# Fluctuating charges: from one pair of atoms to a Si/SiO₂ interface

**Conventions.** Charges $q_i$ are pure numbers in units of the elementary charge $e$, positive when electrons are missing. The atoms are held fixed, and the charge energy is

$$E=\sum_i\chi_i q_i+\tfrac12\sum_{ij}q_iJ_{ij}q_j,\qquad J_{ii}=\eta_i,\quad J_{ij}=J_{ji}.$$

Here $\chi_i$ is the electronegativity and $\eta_i>0$ the hardness; $\chi$, $\eta$ and $J$ are energies. All charges share one fictitious mass $m_q$, with the unit energy × time². *Global equilibration* means one constraint, $\sum_i q_i=Q_{\rm tot}$, for the whole system.

## Problem 1: Equation of motion under the constraint

Derive the equation of motion of $N$ charges with kinetic energy $\tfrac12 m_q\sum_i\dot q_i^2$ and fixed total charge.

**Solution.** Add the constraint with a multiplier $\lambda$:

$$L=\tfrac12 m_q\sum_i\dot q_i^2-E-\lambda\Big(\sum_i q_i-Q_{\rm tot}\Big).$$

With $\bar\chi_i=\partial E/\partial q_i=\chi_i+\sum_jJ_{ij}q_j$, the Euler–Lagrange equations read $m_q\ddot q_i=-\bar\chi_i-\lambda$. The constraint requires $\sum_i\ddot q_i=0$. Summing over $i$ therefore gives $\lambda=-\frac1N\sum_j\bar\chi_j$, and

$$m_q\ddot q_i=-\Big(\bar\chi_i-\frac1N\sum_j\bar\chi_j\Big).$$

The total charge stays at $Q_{\rm tot}$ if it starts there with $\sum_i\dot q_i=0$. The accelerations vanish when all $\bar\chi_i$ are equal: this is electronegativity equalisation.

## Problem 2: The neutral diatomic

For two atoms A and B at distance $R$, with $J_{AB}=J(R)$ and zero total charge, find the equilibrium charge and the oscillation frequency.

**Solution.** Set $q_A=q$ and $q_B=-q$. The energy becomes

$$E(q)=(\chi_A-\chi_B)\,q+\tfrac12K q^2,\qquad K=\eta_A+\eta_B-2J(R).$$

For $K>0$ it has one minimum, at

$$q^*=\frac{\chi_B-\chi_A}{\eta_A+\eta_B-2J(R)}.$$

The atom with the lower electronegativity becomes positive. For the motion, the mean of two terms gives $\bar\chi_A-\frac12(\bar\chi_A+\bar\chi_B)=\frac12(\bar\chi_A-\bar\chi_B)$, and $\bar\chi_A-\bar\chi_B=K(q-q^*)$. Hence

$$m_q\ddot q=-\tfrac12K(q-q^*),\qquad \omega^2=\frac{\eta_A+\eta_B-2J(R)}{2m_q}.$$

The factor 2 arises because both charges move: the kinetic energy is $\frac12m_q(\dot q^2+\dot q^2)=m_q\dot q^2$.

## Problem 3: Pulling the pair apart

Let the interaction be the softened Coulomb form

$$J(R)=\frac{e^2}{4\pi\varepsilon_0\sqrt{R^2+a^2}}.$$

What happens to $q^*$ as $R\to\infty$? Evaluate a model pair with a silicon-like site A and an oxygen-like site B. The assumed parameters are $\chi_A=$ 4 eV, $\chi_B=$ 9 eV, $\eta_A=$ 7 eV, $\eta_B=$ 13 eV, $a=$ 2 Å and $m_q=$ 10 eV fs².

**Solution.** $J$ is largest at $R=0$, where $2J(0)=$ 14.4 eV. This is below $\eta_A+\eta_B=$ 20 eV, so $K>0$ at every distance. Since $J\to0$,

$$q^*(\infty)=\frac{\chi_B-\chi_A}{\eta_A+\eta_B}.$$

This is a fraction between 0 and 1 in magnitude whenever $0<|\chi_B-\chi_A|<\eta_A+\eta_B$.

| $R$ (Å) | $q^*$ | period $2\pi/\omega$ (fs) |
|---|---|---|
| 1.6 | 0.571 | 9.50 |
| 5 | 0.341 | 7.34 |
| 20 | 0.269 | 6.52 |
| ∞ | 0.250 | 6.28 |

The cause is visible in the slope of the energy at $q=0$, which is $\chi_A-\chi_B$ at every distance. Two neutral atoms with different $\chi$ are thus not at a minimum, however far apart they are. At infinite distance the model gains $(\chi_B-\chi_A)^2/[2(\eta_A+\eta_B)]=$ 0.625 eV by the transfer. Separate neutrality constraints on A and B would give $q=0$ instead.

## Problem 4: Replacing atoms by charged planes

An interface extends sideways without limit. Describe it by parallel, uniformly charged planes in vacuum, with charge $q_i$ per lateral cell of area $A$, zero total charge and zero field outside the stack. Find the electrostatic energy per cell and the $J_{ij}$ that belongs to it.

**Solution.** Let $C_k$ be the summed charge of all planes to the left of gap $k$, whose width is $d_k$. By Gauss's law the field in that gap is $eC_k/(\varepsilon_0A)$. The field energy per cell is

$$\sum_k\frac{\varepsilon_0}{2}\Big(\frac{eC_k}{\varepsilon_0A}\Big)^2Ad_k=\frac g2\sum_kd_kC_k^2,\qquad g=\frac{e^2}{\varepsilon_0A}.$$

The same energy follows from $J_{ij}=-\frac g2|z_i-z_j|$ for $i\ne j$. Each gap then contributes $-\frac g2d_k$ times the product of the charges on its two sides, and this product is $-C_k^2$.

For two planes a distance $D$ apart, the diatomic formula holds with $-2J=gD$:

$$q^*=\frac{\chi_B-\chi_A}{\eta_A+\eta_B+gD}.$$

The magnitude of this $J$ grows linearly with distance, so the charge per cell now falls to zero as $1/D$ at large $D$. In Problem 3, $J\to0$ leaves a fractional charge instead.

## Problem 5: Si/SiO₂ interface with global equilibration

Model the interface by a silicon plane facing an oxide trilayer O–Si–O, with one atom per plane and cell, so that the oxide has the composition SiO₂. The gap between silicon and oxide is $D$; the plane spacing inside the oxide is $b$. Keep the site parameters and $m_q$ of Problem 3, and assume $A=$ 15 Å² and $b=$ 1 Å. With one neutrality constraint for the whole stack, find:

1. the charge $Q$ per cell on the silicon plane;
2. the voltage across the gap;
3. the effect of a wide gap on the charge dynamics.

**Solution.**

**Charge.** Use the summed charges $Q,u,v$ to the left of the three gaps. The plane charges are then $Q$, $u-Q$, $v-u$ and $-v$, which add up to zero. With $\Delta=\chi_{\rm O}-\chi_{\rm Si}$,

$$\begin{aligned}E={}&-\Delta(Q-u+v)+\tfrac12\eta_{\rm Si}\big[Q^2+(v-u)^2\big]\\&+\tfrac12\eta_{\rm O}\big[(u-Q)^2+v^2\big]+\tfrac g2\big[DQ^2+bu^2+bv^2\big].\end{aligned}$$

Define $S=\eta_{\rm Si}+\eta_{\rm O}$ and $T=S+gb$. Setting the three derivatives to zero gives

$$\begin{aligned}(S+gD)Q-\eta_{\rm O}u&=\Delta,\\ Tu-\eta_{\rm O}Q-\eta_{\rm Si}v&=-\Delta,\\ Tv-\eta_{\rm Si}u&=\Delta.\end{aligned}$$

The last two equations yield

$$u=-\frac{\Delta}{T+\eta_{\rm Si}}+\frac{\eta_{\rm O}T}{T^2-\eta_{\rm Si}^2}\,Q.$$

Inserting this into the first restores the diatomic form, with effective parameters:

$$Q=\frac{\Delta_{\rm eff}}{K_0+gD},\quad \Delta_{\rm eff}=\Delta\Big(1-\frac{\eta_{\rm O}}{T+\eta_{\rm Si}}\Big),\quad K_0=S-\frac{\eta_{\rm O}^2T}{T^2-\eta_{\rm Si}^2}.$$

For the model, $\Delta_{\rm eff}=$ 3.34 eV and $K_0=$ 14.5 eV. At $D=$ 1 Å the plane charges, from the silicon side outward, are 0.126, −0.200, 0.214 and −0.140: both kinds of silicon are positive and both oxygens negative.

**Voltage.** The field $eQ/(\varepsilon_0A)$ acts over the width $D$, so the voltage is $V=gDQ/e$.

| $D$ (Å) | $Q$ per cell | $V$ (V) |
|---|---|---|
| 1 | 0.126 | 1.52 |
| 10 | 0.0247 | 2.98 |
| 100 | 0.00273 | 3.30 |
| ∞ | 0 | 3.34 |

The charge per cell dies out, but the voltage rises to $\Delta_{\rm eff}/e$. Global equilibration thus lets charge cross a vacuum gap of any width, as if a wire joined the two sides. If silicon and oxide are each constrained to be neutral, then $Q=0$, and both the field and the voltage in the gap vanish.

**Dynamics.** Let $P_{ij}=\delta_{ij}-\frac14$ be the projector that removes the mean. By Problem 1, a deviation $\delta q$ from equilibrium obeys $m_q\,\delta\ddot q=-PJP\,\delta q$. The values $m_q\omega^2$ are therefore the eigenvalues of $PJP$ on the neutral deviations.

The normalised neutral vector $w=(3,-1,-1,-1)/\sqrt{12}$ gives a lower bound on the largest eigenvalue. Its gap term is $gD\,w_1^2=\frac34gD$ and all its other terms are positive, so

$$\omega_{\max}^2\ \ge\ \frac{3gD}{4m_q}.$$

The shortest period is 3.56 fs at $D=$ 1 Å and 0.656 fs at $D=$ 100 Å. At fixed $m_q$, the shortest period stays below the bound $2\pi\sqrt{4m_q/(3gD)}$, which falls as $1/\sqrt D$. A time step chosen as a fixed fraction of the shortest period stays below the same fraction of this bound.

**Result.** The isolated pair keeps a fractional charge at infinite separation because its $J$ vanishes there. The laterally infinite interface loses its transferred charge per cell but keeps a voltage. Both follow from the single constraint on the total charge, and separate neutrality constraints remove both.

As the separation grows, the charge of the isolated pair levels off at 0.250, while the charge per cell of the interface falls towards zero. The curves show $q^*(R)$ for the pair and $Q(D)$ for the silicon plane, both under a single constraint on the total charge. The site parameters are those of Problem 3, with $a=$ 2 Å for the pair and $A=$ 15 Å² and $b=$ 1 Å for the interface.

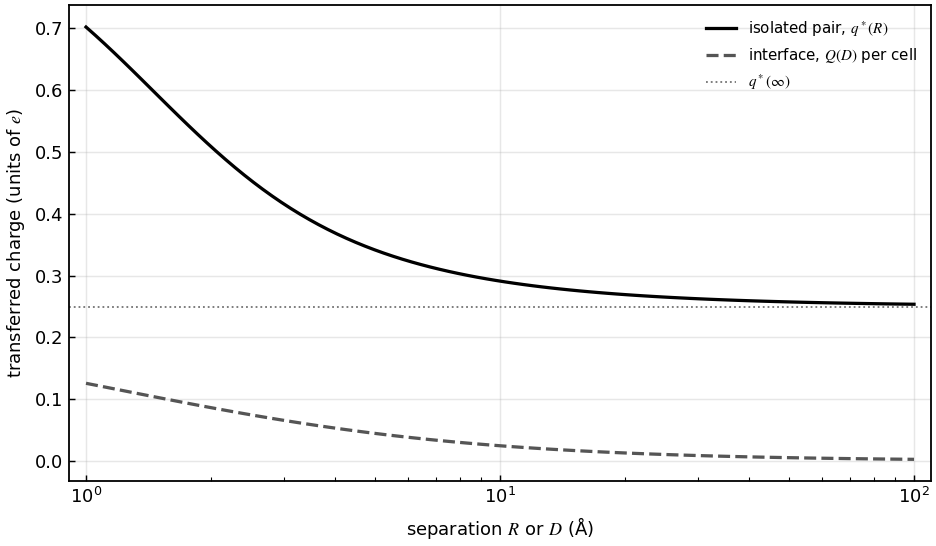

